\section*{Lifetime bound from a test with no failures}

Two GaN transistors with p-GaN gates run under the same constant gate stress. The first is stopped after $t_1$, the second after $t_2$, and neither has failed. The task is to turn this result into a lower bound on the characteristic life, with a stated confidence. Two devices are the smallest test in which run times have to be combined, and the whole calculation has four outcomes.

\subsection*{Premises and conventions}

Failure is the first crossing of a gate-current limit that is set before the test. Each gate is monitored for as long as it runs. The model rests on four premises.

\begin{enumerate}
\item The time to failure $T$ of every device follows a Weibull law with the same characteristic life $\eta$ and the same slope $b>0$.
\item The slope $b$ is known, and $\eta$ is unknown but fixed.
\item The devices fail independently of each other.
\item The run times $t_i>0$ are fixed before the test starts.
\end{enumerate}

The probability that a device survives beyond time $t$ is
\begin{equation}
s(t)=P(T>t)=\exp\!\left[-\left(\frac{t}{\eta}\right)^{b}\right].
\label{eq:surv}
\end{equation}
At $t=\eta$ this equals $1/e$, so $\eta$ is the time by which a fraction $1-1/e$ is expected to have failed. All times are in hours (h), and $\ln$ is the natural logarithm. The confidence $C$ lies between 0 and 1, and it enters through
\begin{equation}
L=-\ln(1-C)>0 .
\label{eq:L}
\end{equation}

\subsection*{The two-device model}

Write $s_1=s(t_1)$ and $s_2=s(t_2)$. By independence the four outcomes have the probabilities
\begin{equation}
s_1s_2,\qquad (1-s_1)s_2,\qquad s_1(1-s_2),\qquad (1-s_1)(1-s_2),
\label{eq:four}
\end{equation}
for no failure, failure of device 1 alone, failure of device 2 alone, and failure of both. They add up to 1. The first one is
\begin{equation}
P_0(\eta)=s_1s_2=\exp\!\left[-\frac{t_1^{\,b}+t_2^{\,b}}{\eta^{b}}\right].
\label{eq:P0}
\end{equation}
It rises strictly with $\eta$, from 0 as $\eta\to0$ to 1 as $\eta\to\infty$. A short characteristic life therefore makes a clean test improbable, and this is what the bound uses.

Now fix a reporting rule before the test:
\begin{itemize}
\item if no device fails, state that $\eta\ge\eta_L$;
\item if any device fails, state that $\eta>0$, which is true in every case.
\end{itemize}
The rule can be wrong in one way: the true $\eta$ lies below $\eta_L$ and yet both devices survive. For $\eta<\eta_L$ this has probability $P_0(\eta)$, which is smaller than $P_0(\eta_L)$. For $\eta\ge\eta_L$ the probability of a wrong statement is zero. Choose $\eta_L$ so that
\begin{equation}
P_0(\eta_L)=1-C .
\label{eq:cond}
\end{equation}
Taking the logarithm gives $(t_1^{\,b}+t_2^{\,b})/\eta_L^{\,b}=L$, and hence
\begin{equation}
\eta_L=\left[\frac{t_1^{\,b}+t_2^{\,b}}{-\ln(1-C)}\right]^{1/b}.
\label{eq:two}
\end{equation}
The statement made by the rule is then correct with a probability of at least $C$, whatever the true $\eta$ is.

No larger bound keeps this promise. Suppose the rule reported $a>\eta_L$ after a clean test. For a true $\eta$ between $\eta_L$ and $a$ the statement would be wrong with probability $P_0(\eta)>1-C$.

\subsection*{Numbers for the pair}

Let the run times be $t_1=$ 1000 h and $t_2=$ 2000 h, with $C=$ 0.9 and an assumed slope $b=$ 2. The numbers that follow belong to this model and are not measured lifetimes of GaN devices. For $b=2$ the bound is a square root:
\begin{equation}
\eta_L=\sqrt{\frac{t_1^2+t_2^2}{L}} .
\label{eq:sqrt}
\end{equation}
With $L=$ 2.303 this gives $\eta_L=$ 1474 h.

The table lists the four outcomes for three values of the true characteristic life: the bound itself and two assumed trial values, one on each side of it.

\begin{center}
\begin{tabular}{lccc}
\hline
True $\eta$ & 1200 h & 1474 h & 2000 h\\
\hline
No failure & 0.0310 & 0.1000 & 0.2865\\
Device 1 alone fails & 0.0311 & 0.0585 & 0.0814\\
Device 2 alone fails & 0.4683 & 0.5310 & 0.4923\\
Both fail & 0.4695 & 0.3106 & 0.1398\\
\hline
Statement is wrong & 0.0310 & 0 & 0\\
\hline
\end{tabular}
\end{center}

In the middle column the no-failure probability equals $1-C$, as Eq.~\eqref{eq:cond} demands. The right-hand column shows the price of a bolder claim. If a clean test were reported as $\eta\ge$ 2000 h, then for a true $\eta$ just below that value the statement would be wrong with a probability close to 0.287. The confidence would drop from 90\,\% to 71.3\,\%.

The confidence belongs to the rule, over all outcomes of the test. It is not the probability that $\eta\ge\eta_L$ once the clean result is in hand. With $\eta$ fixed, that inequality is either true or false.

The no-failure probability $P_0$ of the pair is plotted against the true characteristic life $\eta$, with $t_1=$ 1000 h, $t_2=$ 2000 h and $b=$ 2 held fixed. The curve stays below $1-C=$ 0.1 up to the bound $\eta_L=$ 1474 h, so the rule is wrong no more often than allowed. At the bolder claim of 2000 h it has already risen to 0.287.

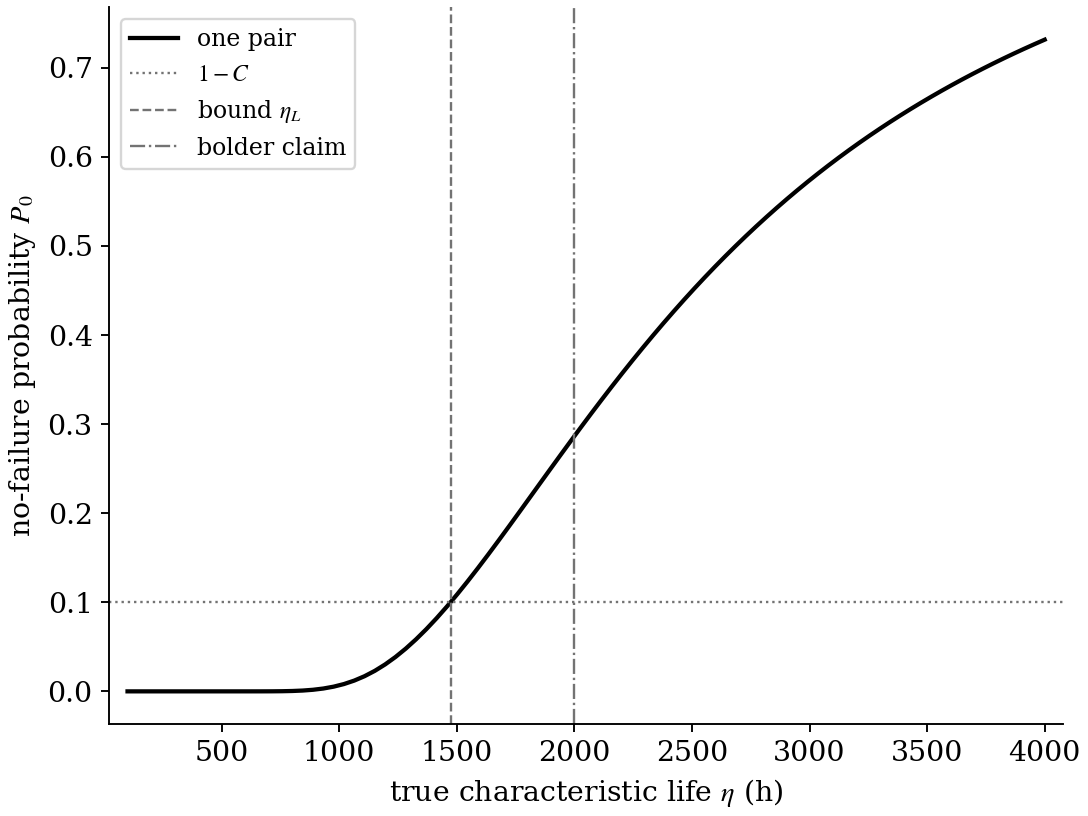

\subsection*{The general statement}

For $n$ devices with run times $t_1,\dots,t_n$, independence turns the no-failure probability into a product, and the exponents add:
\begin{equation}
P_0(\eta)=\prod_{i=1}^{n}\exp\!\left[-\left(\frac{t_i}{\eta}\right)^{b}\right]
=\exp\!\left[-\frac{A}{\eta^{b}}\right],
\qquad A=\sum_{i=1}^{n}t_i^{\,b}.
\label{eq:Pn}
\end{equation}
This is Eq.~\eqref{eq:P0} with $t_1^{\,b}+t_2^{\,b}$ replaced by $A$. The argument about the reporting rule used nothing else about the test, so it carries over step by step:
\begin{equation}
\boxed{\;\eta_L=\left[\frac{\sum_{i=1}^{n}t_i^{\,b}}{-\ln(1-C)}\right]^{1/b}\;}
\label{eq:gen}
\end{equation}
Setting $n=2$ returns Eq.~\eqref{eq:two} without any approximation. The comparison also works in the other direction. Number of devices and run times enter through $A$ alone, so every clean test has the same bound as a clean test of one device run for
\begin{equation}
t_{\mathrm{eq}}=A^{1/b}.
\label{eq:teq}
\end{equation}
For the pair above, $t_{\mathrm{eq}}=$ 2236 h. This is shorter than the summed run time of 3000 h, because for $b>1$ the times do not add linearly.

\subsection*{Planning a larger test}

Repeat the pair $m$ times, so that $m$ devices run for $t_1$ and $m$ devices run for $t_2$. Then $A$ grows by the factor $m$, and the bound becomes
\begin{equation}
\eta_L^{(m)}=m^{1/b}\,\eta_L .
\label{eq:scale}
\end{equation}
To demonstrate a target $\eta^{*}$ with a clean test, the number of pairs must satisfy
\begin{equation}
m\ge\left(\frac{\eta^{*}}{\eta_L}\right)^{b}.
\label{eq:plan}
\end{equation}
For $\eta^{*}=$ 5000 h the right-hand side is 11.51, so $m=$ 12 pairs are needed, or 24 devices. If all of them survive, the bound is 5105 h.

A bound on $\eta$ also bounds the fraction $F$ expected to fail by a service time $t_s$ under the same stress. Since $F=1-\exp[-(t_s/\eta)^b]$ falls as $\eta$ rises, inserting $\eta_L$ gives the upper bound
\begin{equation}
F_U=1-(1-C)^{\,t_s^{\,b}/A}.
\label{eq:F}
\end{equation}
For the single pair and $t_s=$ 100 h this is 0.459\,\%.

\subsection*{What a wrong slope does}

The slope is an input, and a clean test contains no failure times from which to estimate it. Its influence is easiest to see for equal run times $t$, where $A=nt^{b}$ and
\begin{equation}
\eta_L=t\left(\frac{n}{L}\right)^{1/b},
\qquad
\frac{\partial\eta_L}{\partial b}=-\frac{\eta_L}{b^{2}}\,\ln\frac{n}{L}.
\label{eq:slope}
\end{equation}
For $n>L$ the bound lies above the run time and falls as $b$ increases. For $n<L$ it lies below the run time and rises with $b$.

The tests with unequal times above show both directions. Replace the slope 2 by a second assumed value, 1.5:

\begin{center}
\begin{tabular}{lcc}
\hline
Clean test & $\eta_L$ for $b=$ 1.5 & $\eta_L$ for $b=$ 2\\
\hline
1 pair & 1403 h & 1474 h\\
12 pairs & 7356 h & 5105 h\\
\hline
\end{tabular}
\end{center}

Suppose the true slope is 2, but the planner of the larger test inserts 1.5 and claims 7356 h. For a true $\eta$ just below this claim, the probability of a clean test follows from Eq.~\eqref{eq:Pn} with the true slope. The confidence of the claim is then 67.0\,\% instead of 90\,\%. In this test the lower slope is the optimistic choice.

\subsection*{Two exercises}

\textbf{1.} All devices run for the same time $t$. How many must survive for the bound to reach $t$ itself at $C=$ 0.9?

\emph{Solution.} Equation~\eqref{eq:slope} gives $\eta_L\ge t$ exactly when $n\ge L$, whatever the slope. Since $L=$ 2.303, the smallest whole number is $n=$ 3.

\textbf{2.} A colleague replaces both run times of the pair by their mean $\bar t=(t_1+t_2)/2$. What does this do to the bound for $b=2$?

\emph{Solution.} The sum changes from $t_1^2+t_2^2$ to $2\bar t^{\,2}$, and
\begin{equation}
t_1^2+t_2^2-2\bar t^{\,2}=\tfrac12\,(t_1-t_2)^2\ge0 .
\label{eq:mean}
\end{equation}
The mean gives away part of the evidence whenever the times differ. Here the bound drops from 1474 h to 1398 h. For $0<b<1$ the function $t^{b}$ is strictly concave, so the sign reverses: with unequal times the mean overstates the bound. Raising each time to the power $b$ before summing avoids both errors.